# Evaporation coefficient of a stepped crystal face

## Model and conventions

A crystal face at temperature $T$ consists of flat terraces of width $d$ between straight, parallel steps of height $h$. The coordinate $x$ runs across one terrace, from a step at $x=0$ to the next at $x=d$. Fluxes count atoms per unit time and unit area of the terrace plane. Both derivations use these premises:

1. The vapour is an ideal gas of atoms of mass $m$ at temperature $T$. At pressure $p$ it delivers the Hertz–Knudsen flux $F=p/\sqrt{2\pi m k_BT}$. At the saturation pressure $p_{\rm eq}$ this flux is $F_{\rm eq}$.
2. Every arriving atom becomes an adatom, a mobile atom on top of a terrace.
3. Adatoms do not interact. They diffuse without drift, with a constant coefficient $D$, and desorb with a constant probability $1/\tau$ per unit time.
4. Atoms join or leave the crystal at the steps, which exchange them with the terraces on both sides and not directly with the vapour. No islands or vacancies form on the terraces. The steps are perfect: they put up no barrier to this exchange.
5. The state is steady, and the steps move slowly enough to be treated as fixed.

The diffusion length is defined as

$$x_s=\sqrt{D\tau},$$

and both $x_s$ and $d$ are taken to be much larger than an atomic hop. If $J$ is the net flux from the face to the vapour, averaged over a terrace, the evaporation coefficient $a$ is defined for $F\ne F_{\rm eq}$ by

$$J=a\,(F_{\rm eq}-F). \tag{1}$$

> **Predict.** Which dimensionless combination of $D$, $\tau$ and $d$ can $a$ depend on?

These three quantities form a single independent dimensionless ratio, $d/x_s$. We write $z=d/(2x_s)$ for half of it.

## Route 1: solve for the adatom density

Let $n(x)$ be the number of adatoms per unit area. By Fick's law they carry a current $j=-D\,n'$ per unit length of step, the prime denoting $d/dx$. In a steady state, the gains of a narrow strip by diffusion and by arrival balance its loss by desorption:

$$D\,n''+F-\frac{n}{\tau}=0. \tag{2}$$

In equilibrium the density has a uniform value $n_{\rm eq}$ and $F=F_{\rm eq}$, so (2) gives

$$n_{\rm eq}=F_{\rm eq}\,\tau. \tag{3}$$

In this route a perfect step is one that holds the density beside it at the equilibrium value, whatever the pressure:

$$n(0)=n(d)=n_{\rm eq}. \tag{4}$$

> **Predict.** The pressure is lowered below saturation. Where is the density smallest, and what function describes the profile?

The excess $\Delta=n-F\tau$ obeys $\Delta''=\Delta/x_s^2$. Its general solution, centred on the middle of the terrace, is

$$\Delta=A\cosh\frac{x-d/2}{x_s}+B\sinh\frac{x-d/2}{x_s}.$$

The two boundary values are equal, so $B=0$. Equations (3) and (4) then give $A\cosh z=(F_{\rm eq}-F)\tau$, and

$$n(x)=F\tau+(F_{\rm eq}-F)\,\tau\,\frac{\cosh[(x-d/2)/x_s]}{\cosh z}. \tag{5}$$

Below saturation the density is smallest midway between the steps.

The local net loss to the vapour is $n/\tau-F$. Its average over the terrace is

$$J=\frac{F_{\rm eq}-F}{d\cosh z}\int_0^d\cosh\frac{x-d/2}{x_s}\,dx=(F_{\rm eq}-F)\,\frac{2x_s\sinh z}{d\cosh z}.$$

Comparison with (1) yields

$$\boxed{a=\frac{2x_s}{d}\tanh\frac{d}{2x_s}} \tag{6}$$

> **Predict.** What current must each step feed into the terrace to sustain this loss?

The terrace loses $Jd$ per unit length of step, and by symmetry each of its two steps should supply half. Differentiating (5) and using $D\tau=x_s^2$ confirms this:

$$j(0)=-D\,n'(0)=x_s(F_{\rm eq}-F)\tanh z=\frac{Jd}{2}. \tag{7}$$

## Route 2: follow one atom, then use equilibrium

This route finds the probability that an atom arriving from the vapour reaches a step, and then converts that probability into an evaporation rate. A perfect step is now one that captures an adatom at first touch and emits atoms at a rate independent of the pressure.

### Displacement before desorption

First imagine a terrace without boundaries. After a time $t$, the displacement $u$ of a Brownian walker along $x$ is Gaussian with variance $2Dt$. Its lifetime has the probability density $e^{-t/\tau}/\tau$, independent of its path. The displacement at the moment of desorption therefore has the density

$$g(u)=\int_0^\infty\frac{e^{-t/\tau}}{\tau}\,\frac{e^{-u^2/(4Dt)}}{\sqrt{4\pi Dt}}\,dt.$$

With $t=\tau w^2$ and $b=|u|/(2x_s)$ this becomes

$$g(u)=\frac{K}{\sqrt{\pi}\,x_s},\qquad K=\int_0^\infty e^{-w^2-b^2/w^2}\,dw.$$

For $b>0$, the substitution $w\to b/w$ gives a second form of $K$ with an extra factor $b/w^2$ in the integrand. Average the two forms and put $y=w-b/w$:

$$K=\frac{e^{-2b}}{2}\int_0^\infty\Big(1+\frac{b}{w^2}\Big)e^{-(w-b/w)^2}dw=\frac{e^{-2b}}{2}\int_{-\infty}^{\infty}e^{-y^2}dy=\frac{\sqrt{\pi}}{2}\,e^{-2b}.$$

Hence

$$g(u)=\frac{e^{-|u|/x_s}}{2x_s}. \tag{8}$$

### Reaching one line

> **Predict.** Draw a line parallel to the steps, a distance $\ell$ from the starting point. How does the probability of touching it compare with the probability of desorbing beyond it?

It is twice as large. The path is continuous, so a walker that desorbs beyond the line has touched it. A walker that has touched it moves on symmetrically and desorbs on either side with probability $1/2$. The touching probability is therefore

$$q(\ell)=2\int_\ell^\infty g(u)\,du=e^{-\ell/x_s}. \tag{9}$$

### Reaching either of two steps

Start the walker at $x$ and mark the lines $0$ and $d$. Let $P_L$ be the probability that it touches the left line before touching the right line or desorbing, and define $P_R$ likewise. Up to the first touch, a walker between marked lines behaves like one between capturing steps. The capture probability is thus $P=P_L+P_R$.

> **Predict.** Is $P$ equal to $q(x)+q(d-x)$?

That sum counts twice the walkers that touch both lines. A walker can touch the left line in two mutually exclusive ways: it goes there first, or it reaches the right line first and then crosses the whole width. Neither the walk nor the exponential lifetime has a memory, so this crossing has probability $q(d)$. The same argument holds for the right line, giving

$$q(x)=P_L+P_R\,q(d),\qquad q(d-x)=P_R+P_L\,q(d).$$

Adding the two equations gives

$$P(x)=\frac{e^{-x/x_s}+e^{-(d-x)/x_s}}{1+e^{-d/x_s}}. \tag{10}$$

Atoms land uniformly, so the captured fraction of the arriving flux is

$$\bar P=\frac1d\int_0^d P(x)\,dx=\frac{2x_s}{d}\,\frac{1-e^{-d/x_s}}{1+e^{-d/x_s}}=\frac{2x_s}{d}\tanh\frac{d}{2x_s}. \tag{11}$$

### From capture to evaporation

> **Predict.** Equation (11) describes atoms entering the crystal. Which state of the system ties it to atoms leaving?

Equilibrium does. Let $E$ be the flux of atoms that leave a step and desorb without touching a step again. Emission is independent of pressure and the walkers do not interact, so $E$ is independent of $F$. Of the arriving flux, $(1-\bar P)F$ desorbs uncaptured. The net loss is

$$J=E+(1-\bar P)F-F=E-\bar PF.$$

At saturation $J=0$, which fixes $E=\bar PF_{\rm eq}$. Therefore $J=\bar P\,(F_{\rm eq}-F)$, and (1) gives $a=\bar P$. Equation (11) then reproduces (6).

## Close and distant steps

> **Predict.** What does $a$ approach for $d\ll x_s$ and for $d\gg x_s$?

Write $a=\tanh z/z$. For small $z$, $\tanh z=z-z^3/3+\dots$, while for large $z$, $\tanh z\to1$. Thus

$$a=1-\frac{d^2}{12x_s^2}+\dots\quad(d\ll x_s),\qquad a\simeq\frac{2x_s}{d}\quad(d\gg x_s).$$

Close steps hold the whole terrace near $n_{\rm eq}$, and $a\to1$. Each distant step supplies as much as a strip of width $x_s$ on either side would if it evaporated with $a=1$.

A single bend joins the plateau at $a=1$ to the falling line $a=2x_s/d$ when (6) is plotted against $d/x_s$ on logarithmic axes. The two limits cross at $d=2x_s$, where the full result is $a=\tanh 1$ = 0.762. It lies below both limits at every spacing and approaches one or the other on either side of the bend.

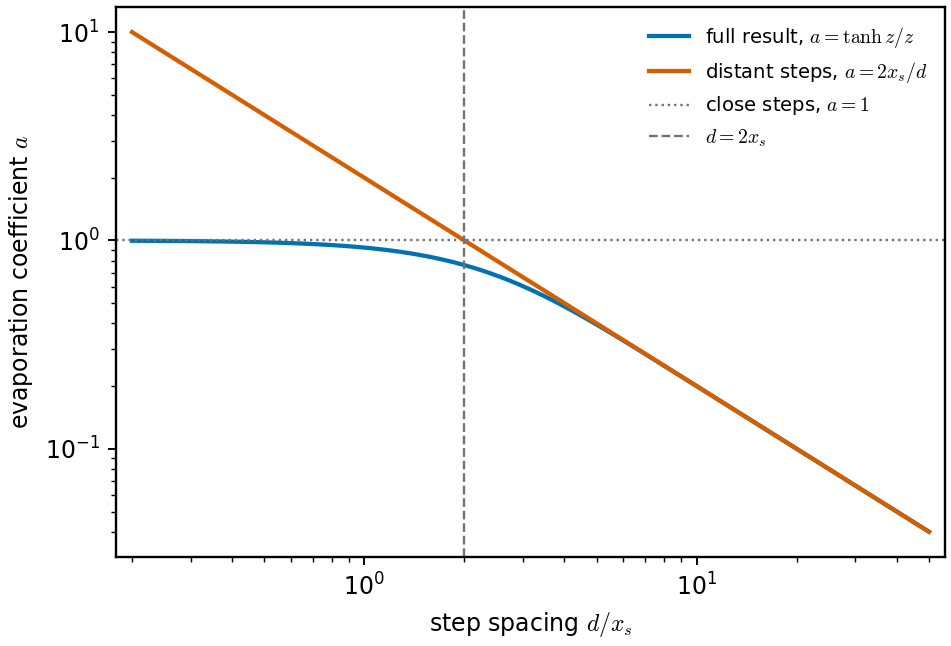

Let $n_0$ be the number of atoms per unit area in a crystal layer of height $h$. A step retreating at speed $v$ releases $n_0v$ atoms per unit length and time. This equals $Jd$, so

$$v=\frac{2x_s(F_{\rm eq}-F)}{n_0}\tanh z. \tag{12}$$

## A model of vicinal Si(111)

Take atoms of mass 28 amu subliming into vacuum ($F=0$) at 1300 K. Assume the model parameters $D$ = 50 µm²/s, $\tau$ = 1 s, $n_{\rm eq}$ = 0.1 nm⁻², $n_0$ = 16 nm⁻² and $h$ = 0.3 nm. The results that follow belong to this model.

The diffusion length is 7.07 µm. Equation (3) gives $F_{\rm eq}$ = 1.0 × 10¹⁷ m⁻² s⁻¹, corresponding to $p_{\rm eq}$ = 7.2 × 10⁻⁶ Pa. The miscut angle $\theta$ is defined by $\tan\theta=h/d$.

> **Predict.** As the terraces widen, does the step speed keep growing in proportion to $d$?

| $d$ (µm) | $\theta$ (degrees) | $d/x_s$ | $a$ | $v$ (nm/s) |
|---|---|---|---|---|
| 1 | 0.0172 | 0.141 | 0.998 | 6.24 |
| 10 | 0.00172 | 1.41 | 0.861 | 53.8 |
| 30 | 5.73 × 10⁻⁴ | 4.24 | 0.458 | 85.9 |
| 100 | 1.72 × 10⁻⁴ | 14.1 | 0.141 | 88.4 |

The speed levels off towards $2x_sF_{\rm eq}/n_0$ = 88.4 nm/s, while the number of steps per unit length keeps falling. The coefficient reaches $1/2$ where $\tanh z=z/2$, at $d/x_s$ = 3.83. In the model this is a spacing of 27.1 µm.

## What each route assumes

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Transport | Fick's law for a continuous density | Independent, continuous, symmetric Brownian paths |
| Desorption | Loss $n/\tau$ per unit area and time | Exponential lifetime of mean $\tau$ |
| Perfect step | $n=n_{\rm eq}$ at the step | Capture at first touch, emission independent of pressure |
| Use of equilibrium | $n_{\rm eq}=F_{\rm eq}\tau$ | $E=\bar PF_{\rm eq}$ |
| Slow steps | No drift term in (2) | Lines stay fixed during a lifetime |

Route 1 makes no statement about individual paths, and Route 2 uses neither $n_{\rm eq}$ nor a boundary condition on a density. Their two descriptions of a perfect step nevertheless agree point by point. Multiplying the numerator and denominator of (10) by $e^{z}$ gives $P=\cosh[(x-d/2)/x_s]/\cosh z$, so (5) can be written

$$n(x)=n_{\rm eq}\,P(x)+F\tau\,[1-P(x)].$$

> **Predict.** Do the two routes need different conditions for the steps to count as slow?

In Route 1, passing to the frame of steps that retreat along $+x$ adds $v\,n'$ to the left side of (2). With lengths measured in units of $x_s$, its coefficient relative to that of the diffusion term is $vx_s/D$. In Route 2, a step moves a distance $v\tau$ during a mean lifetime, which must be small compared with the decay length $x_s$ in (9). Since $D\tau=x_s^2$, the two ratios are the same. By (12) and (3), for $0\le F<F_{\rm eq}$,

$$\frac{vx_s}{D}=\frac{v\tau}{x_s}=\frac{2(n_{\rm eq}-F\tau)}{n_0}\tanh z<\frac{2n_{\rm eq}}{n_0}.$$

In the model this bound is 0.0125. A dilute adatom layer, $n_{\rm eq}\ll n_0$, thus makes the ratio small in both routes at every step spacing.